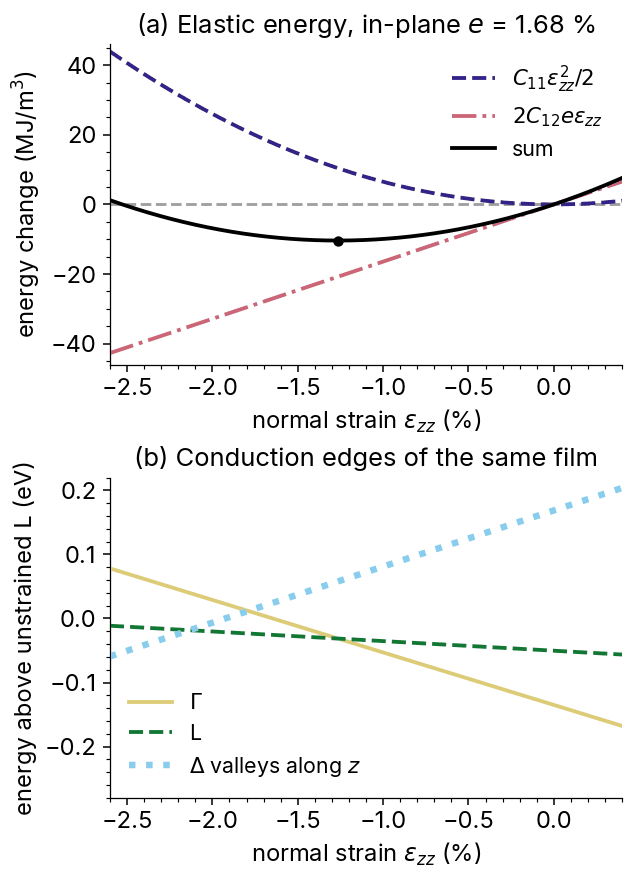

**Goal.** Find $\Xi$, the constant that says how strongly a change of shape, at fixed volume, moves germanium's Δ valleys.

**What we have.** These are linear estimates with rough parameters for a (001) germanium film, its in-plane strain held at $e$. In panel (b), the dotted line climbs about 0.26 eV while $\varepsilon_{zz}$ grows by 0.030, a slope near 8.7 eV. Changing $\varepsilon_{zz}$ alters both volume and shape, so this slope is a sum, $a+\tfrac23\Xi$, where $a$ is the response to volume. One slope cannot separate the two.

**Why it matters.** Drop straight down from the black dot in (a), where the free film settles. In (b), two edges meet at that strain; read how far the dotted line lies above them. With $a$ fixed, each extra 1 eV in $\Xi$ lowers the dotted line there by about 0.02 eV. Divide your reading by 0.02 to see how many eV $\Xi$ can gain before the Δ valleys reach the crossing.

**Next calculation**

1. Compute the bands of the strained crystal from first principles, so that $\Xi$ is not an input. Keep $e$ fixed and take $\varepsilon_{zz}=-2.0$, $-1.25$ and $-0.5\,\%$.
2. At each strain, record the Δ valleys along $z$ and also those along $x$, which are not drawn here. Their slope should be $a-\tfrac13\Xi$.
3. Plot the $z$ energy minus the $x$ energy. Volume shifts both equally, so $a$ cancels and the slope is $\Xi$ itself.

**How to read the result.** If volume alone moved these valleys, the $x$ line would run parallel to the dotted one. If shape alone did, it would slope the other way, half as steeply.

**Built-in check.** Extend the difference line to $\varepsilon_{zz}=+1.68\,\%$, beyond the right edge of the plot. There the crystal is stretched equally in all three directions, so the difference must vanish. A straight line that misses zero means that the linear law is failing, or that the calculation has an error.